# When does SiCl₄ in hydrogen neither deposit nor etch silicon?

## Question

I pass SiCl₄ diluted in hydrogen over a silicon wafer at 1150 °C, with 5 atm of H₂. The gas is supposed to neither deposit nor etch when

$$p_{\mathrm{HCl}}=p_{\mathrm{SiHCl_3}}+2p_{\mathrm{SiH_2Cl_2}}+3p_{\mathrm{SiH_3Cl}}+4p_{\mathrm{SiH_4}}+2p_{\mathrm{SiCl_2}}.$$

If SiHCl₃ and SiCl₂ are the two silicon species kept beside SiCl₄, this is supposed to become

$$p_{\mathrm{HCl}}=\frac{\sqrt{K_d^2+K_3\,p_{\mathrm{H_2}}}-K_d}{K_3},$$

with pressures in units of $p_0$. Where do the coefficients come from, and why is SiCl₄ absent? Which reactions do $K_d$ and $K_3$ belong to? The first equation looks like plain chlorine bookkeeping, so how can it single out one feed composition? I would like two independent derivations and the assumptions behind each.

## Answer

The first equation says that the gas holds four chlorine atoms per silicon atom, as the feed does. It marks the boundary when the pressures in it are those of a gas *saturated with silicon*. Route 1 imposes saturation and asks when the atom ratio is four. Route 2 keeps the gas at that ratio and asks whether giving silicon to the solid, or taking it up, lowers the Gibbs energy.

### Conventions

A closed portion of feed, $n_0$ moles of SiCl₄ and $n_0/r$ moles of H₂, is held at temperature $T$ and total pressure $P$. The gas is an ideal mixture of H₂, HCl and the six silicon species in the table below. The one condensed phase is pure silicon, whose chemical potential $\mu_{\mathrm{Si}}$ is taken as independent of pressure. There is enough of it that etching does not exhaust it. The amount deposited is $z$, and negative $z$ means etching.

All pressures, including $P$, are in units of $p_0=1$ atm. For a gas species $j$ with amount $n_j$, in a total gas amount $N$,

$$p_j=\frac{Pn_j}{N},\qquad \mu_j=\mu_j^\circ+RT\ln p_j .$$

I abbreviate $y=p_{\mathrm{HCl}}$ and $h=p_{\mathrm{H_2}}$. Both are partial pressures in the reacted gas, and I take your 5 atm as the value of $h$ on the boundary.

The index $i$ runs over the silicon species. Each has a formation reaction from the solid,

$$\mathrm{Si(s)}+c_i\,\mathrm{HCl}\rightleftharpoons \mathrm{SiH}_{b_i}\mathrm{Cl}_{c_i}+m_i\,\mathrm{H_2},\qquad m_i=\frac{c_i-b_i}{2},\tag{1}$$

where negative $m_i$ means that hydrogen is consumed. Its equilibrium constant is defined by

$$RT\ln K_i=\mu_{\mathrm{Si}}+c_i\,\mu^\circ_{\mathrm{HCl}}-m_i\,\mu^\circ_{\mathrm{H_2}}-\mu_i^\circ .\tag{2}$$

| Species | Label $i$ | $b_i$ | $c_i$ | $m_i$ | $4-c_i$ |
|---|---|---|---|---|---|
| SiCl₄ | 4 | 0 | 4 | 2 | 0 |
| SiHCl₃ | 3 | 1 | 3 | 1 | 1 |
| SiH₂Cl₂ | 2 | 2 | 2 | 0 | 2 |
| SiH₃Cl | 1 | 3 | 1 | −1 | 3 |
| SiH₄ | $s$ | 4 | 0 | −2 | 4 |
| SiCl₂ | $d$ | 0 | 2 | 1 | 2 |

Thus $K_3$ belongs to Si + 3 HCl ⇌ SiHCl₃ + H₂, and $K_d$ to Si + 2 HCl ⇌ SiCl₂ + H₂. By the *reduced model* I mean the system without SiH₂Cl₂, SiH₃Cl and SiH₄.

### Route 1: count atoms in the saturated gas

**Saturation.** Let the gas come to equilibrium with the solid. The law of mass action for the reactions (1) gives

$$p_i=K_i\,y^{c_i}h^{-m_i}.\tag{3}$$

**Element balances.** All the chlorine stays in the gas, while an amount $z$ of silicon has left it:

$$4n_0=\frac NP\Big(y+\sum_i c_ip_i\Big),\qquad n_0-z=\frac NP\sum_i p_i .\tag{4}$$

Dividing one balance by the other removes the unknown $N/P$ and gives the deposition yield,

$$\eta\equiv\frac{z}{n_0}=1-\frac{4\sum_i p_i}{y+\sum_i c_ip_i}=\frac{y-\sum_i(4-c_i)p_i}{y+\sum_i c_ip_i}.\tag{5}$$

The denominator is positive, so the numerator decides between deposition and etching. It vanishes when

$$\boxed{p_{\mathrm{HCl}}=p_{\mathrm{SiHCl_3}}+2p_{\mathrm{SiH_2Cl_2}}+3p_{\mathrm{SiH_3Cl}}+4p_{\mathrm{SiH_4}}+2p_{\mathrm{SiCl_2}}}\tag{6}$$

Each coefficient is the number of chlorine atoms by which the molecule falls short of four. SiCl₄ falls short by none, so it drops out.

**Reduced model.** Here (3) gives $p_3=K_3y^3/h$ and $p_d=K_dy^2/h$, and the numerator of (5) becomes

$$y-p_3-2p_d=\frac yh\left(h-2K_dy-K_3y^2\right).\tag{7}$$

A gas that contains chlorine has $y>0$, so the boundary is a root of $K_3y^2+2K_dy-h=0$. The product of the two roots is $-h/K_3<0$, so one is positive and one negative. The positive root is

$$\boxed{y_*=\frac{\sqrt{K_d^2+K_3h}-K_d}{K_3}}\tag{8}$$

The bracket in (7) decreases with $y$ at fixed $h$. A final state with $y<y_*$ has therefore deposited silicon, and one with $y>y_*$ has etched it.

**The corresponding feed.** The hydrogen balance is $2n_0/r=(N/P)(2h+y+\sum_i b_ip_i)$. Dividing the chlorine balance by it gives

$$r=\frac{y+\sum_i c_ip_i}{4h+2y+2\sum_i b_ip_i}.\tag{9}$$

Inserting (3) at $y=y_*$ gives the boundary feed ratio $r_*$. The constant $K_4$, absent from (8), enters here through the pressure of SiCl₄.

### Route 2: minimise the Gibbs energy

This route starts again from the conventions and the definition (2), and uses no result of route 1.

**Reaction coordinates.** Nine species, counting the solid, made of three elements allow six independent reactions. Choose five in the gas, one for each $i\ne4$, with extents $\xi_i$:

$$\mathrm{SiCl_4}+(2-m_i)\,\mathrm{H_2}\rightleftharpoons \mathrm{SiH}_{b_i}\mathrm{Cl}_{c_i}+(4-c_i)\,\mathrm{HCl}.$$

The sixth is deposition, with extent $z$:

$$\mathrm{SiCl_4}+2\,\mathrm{H_2}\rightleftharpoons\mathrm{Si(s)}+4\,\mathrm{HCl}.$$

They are independent because each makes a product that none of the others contains. The amounts are $n_i=\xi_i$ for $i\neq4$, and

$$\begin{aligned}
n_4&=n_0-z-\sum_{i\ne4}\xi_i,\\
n_{\mathrm{H_2}}&=\frac{n_0}{r}-2z-\sum_{i\ne4}(2-m_i)\,\xi_i,\\
n_{\mathrm{HCl}}&=4z+\sum_{i\ne4}(4-c_i)\,\xi_i .
\end{aligned}\tag{10}$$

Up to a constant for the solid initially present, the Gibbs energy is

$$G(\xi,z)=z\,\mu_{\mathrm{Si}}+\sum_j n_j\Big(\mu_j^\circ+RT\ln\frac{Pn_j}{N}\Big).\tag{11}$$

The terms from differentiating the logarithms sum to zero, so $\partial G/\partial n_j=\mu_j$.

**Convexity.** Along any straight line in the space of extents, the second variation is

$$\delta^2G=RT\left[\sum_j\frac{(\delta n_j)^2}{n_j}-\frac{\big(\sum_j\delta n_j\big)^2}{N}\right].$$

By the Cauchy–Schwarz inequality this is non-negative, and it vanishes when all $\delta n_j$ are proportional to $n_j$. Such a change would rescale the chlorine content of the gas, which none of the six reactions does. Hence $G$ is strictly convex. So is the function

$$g(z)=\min_\xi G(\xi,z),$$

the Gibbs energy when the deposit is held at $z$ and the gas is left to equilibrate.

**The gas at $z=0$.** The slope of $n\ln n$ tends to $-\infty$ as $n\to0$, so every gas species is present at the minimum over $\xi$. There $\partial G/\partial\xi_i=0$, which rearranges to

$$\mu_i+m_i\,\mu_{\mathrm{H_2}}-c_i\,\mu_{\mathrm{HCl}}=\mu_4+2\mu_{\mathrm{H_2}}-4\mu_{\mathrm{HCl}}.$$

The right side is the same for all $i$. Call it $\mu_{\mathrm{Si}}+RT\ln a$, which defines the silicon activity $a$ of the gas relative to the solid. With (2), the condition reads

$$p_i=a\,K_i\,y^{c_i}h^{-m_i}.\tag{12}$$

At $z=0$ every HCl molecule comes from one of the five gas reactions. Multiplying the last line of (10) by $P/N$ gives

$$y=p_3+2p_2+3p_1+4p_s+2p_d .\tag{13}$$

In this route the coefficients count the HCl molecules released per molecule of product. As you suspected, (13) holds for any feed ratio, provided no silicon has been exchanged. Combined with (12), it determines the activity:

$$a=\frac{y}{\sum_i(4-c_i)\,K_i\,y^{c_i}h^{-m_i}}.\tag{14}$$

**Releasing $z$.** Since $G$ is stationary in every $\xi_i$, the readjustment of the gas contributes nothing to the first derivative of $g$:

$$g'(0)=\mu_{\mathrm{Si}}+4\mu_{\mathrm{HCl}}-\mu_4-2\mu_{\mathrm{H_2}}=-RT\ln a .\tag{15}$$

Because $g$ is strictly convex, its minimum lies at $z>0$ if $a>1$, at $z<0$ if $a<1$, and at $z=0$ if $a=1$. The boundary is therefore $a=1$. On it, (13) holds with the pressures $p_i=K_iy^{c_i}h^{-m_i}$ of a saturated gas, which is your first equation.

**Reduced model.** Equation (14) becomes

$$a=\frac{h}{K_3y^2+2K_dy}.\tag{16}$$

Setting $a=1$ and $u=1/y$ gives $hu^2-2K_du-K_3=0$, whose positive root is $u=\big(K_d+\sqrt{K_d^2+K_3h}\big)/h$. Inverting it and rationalising the denominator gives your second equation:

$$y_*=\frac{h}{K_d+\sqrt{K_d^2+K_3h}}=\frac{\sqrt{K_d^2+K_3h}-K_d}{K_3}.$$

### A model calculation at your conditions

Temperature enters the boundary through the $K_i$. For the reduced model at 1150 °C, I assume the round values $K_d$ = 3, $K_3$ = 30 and $K_4$ = 200. The numbers below belong to this model and are not measured properties of the real gas.

With $h$ = 5, equation (8) gives an HCl pressure of 0.320 atm. From (3), the pressures of SiHCl₃, SiCl₂ and SiCl₄ are 0.197, 0.0616 and 0.0842 atm. The sum $p_3+2p_d$ is 0.320 atm, as (6) requires. The total pressure is 5.66 atm, and (9) gives $r_*$ = 0.0652 moles of SiCl₄ per mole of H₂.

Now change the feed at that same total pressure. Two conditions fix $h$ and $y$: the sum $P=h+y+\sum_ip_i$, and (9), which rests on the hydrogen and chlorine balances and so holds at any $z$. Route 1 solves them with the pressures (3), and route 2 with (12) and (16).

| $r/r_*$ | $r$ | Yield $\eta$ (route 1) | Activity $a$ (route 2) | $g'(0)$ in kJ/mol | Outcome |
|---|---|---|---|---|---|
| 1/2 | 0.0326 | 0.126 | 2.17 | −9.19 | deposits |
| 1 | 0.0652 | 0 | 1 | 0 | neither |
| 2 | 0.130 | −0.0736 | 0.466 | 9.04 | etches |

Off the boundary the two routes describe different gases: the one after the exchange of silicon and the one before it. On the boundary nothing is exchanged, and the two coincide.

### What each route assumes

**Both routes** assume an ideal gas of the listed species at one temperature and pressure, and pure solid silicon that takes up neither chlorine nor hydrogen. Both treat a closed portion of gas, so no element is separated from the others by transport. Both need a feed with four chlorine atoms per silicon atom. For a feed with ratio $\rho$, for instance with added HCl, the division that led to (5) gives the boundary $y=\sum_i(\rho-c_i)p_i$, and SiCl₄ reappears in it.

**Route 1** assumes that the gas reaches equilibrium with the solid, so that (3) holds for every species. It uses conservation of atoms between the initial and final states and needs no choice of reaction path. It delivers the equilibrium amount deposited or etched.

**Route 2** assumes that the gas reactions equilibrate at fixed $z$, and that a spontaneous change at fixed $T$ and $P$ lowers $G$. The gas need not be in equilibrium with the solid. The six reactions serve as coordinates, and no mechanism is assumed. This route delivers the direction and the driving force of the transfer. Its convexity argument also shows that the final equilibrium is unique, so $\eta$ and $\ln a$ have the same sign for a given feed and pressure.

**The closed form (8)** assumes, in either route, the reduced model. With all six silicon species, inserting (3) into (6) and dividing by $y$ gives instead

$$1=\frac{K_3y^2}{h}+2\Big(\frac{K_d}{h}+K_2\Big)y+3K_1h+\frac{4K_sh^2}{y},\tag{17}$$

with deposition where the right side is below 1. The added terms are positive, so any root lies below $y_*$. At fixed $h$ the right side is strictly convex in $y$ and diverges both as $y\to0$ and as $y\to\infty$, so there are at most two roots.

With the further assumed values $K_2$ = 0.3, $K_1$ = 0.001 and $K_s$ = 1 × 10⁻⁶, the larger root is 0.282 atm, which is 12 % below $y_*$. The smaller root is 1.02 × 10⁻⁴ atm. Below it the model gas etches again, because the silane term grows as $1/y$. The full model thus deposits between two HCl pressures, and (8) is the limit of the upper one as $K_2$, $K_1$ and $K_s$ go to zero.

The silicon activity $a$ from (14), the reciprocal of the right side of (17), is plotted against the HCl pressure at $h$ = 5 with the assumed constants; the gas deposits where $a>1$ and etches where $a<1$. The reduced model crosses $a=1$ only once, at $y_*$ = 0.320. The full model crosses close by, at 0.282 atm, but toward low HCl pressure it passes through a maximum and falls below 1 again at 1.02 × 10⁻⁴ atm.

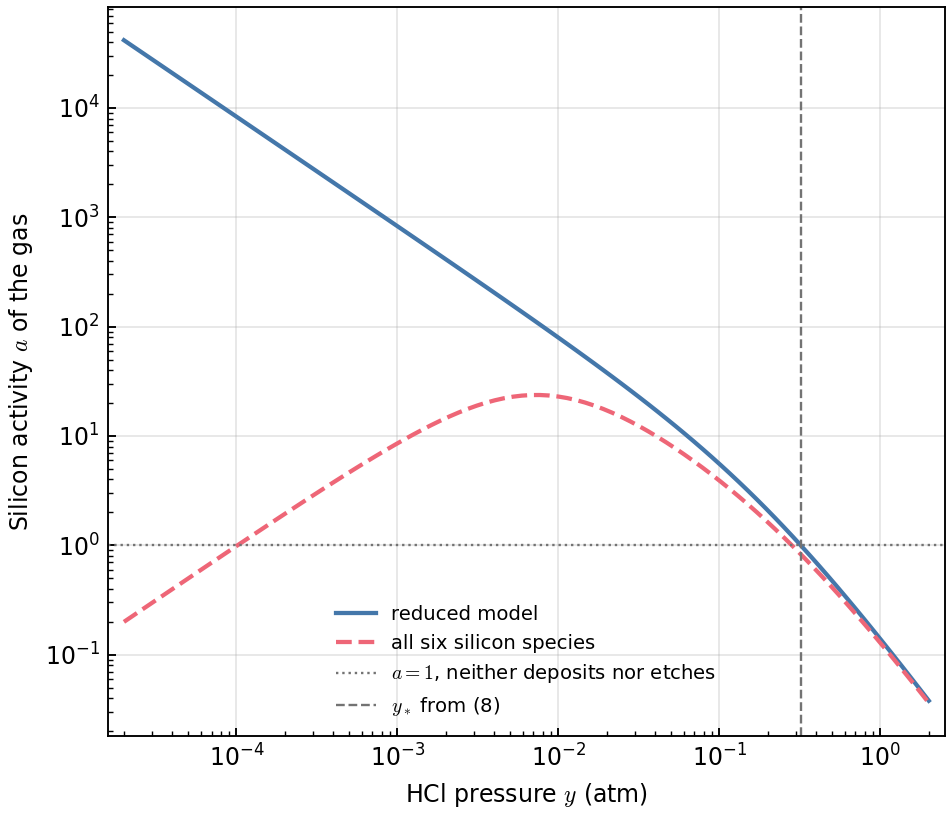

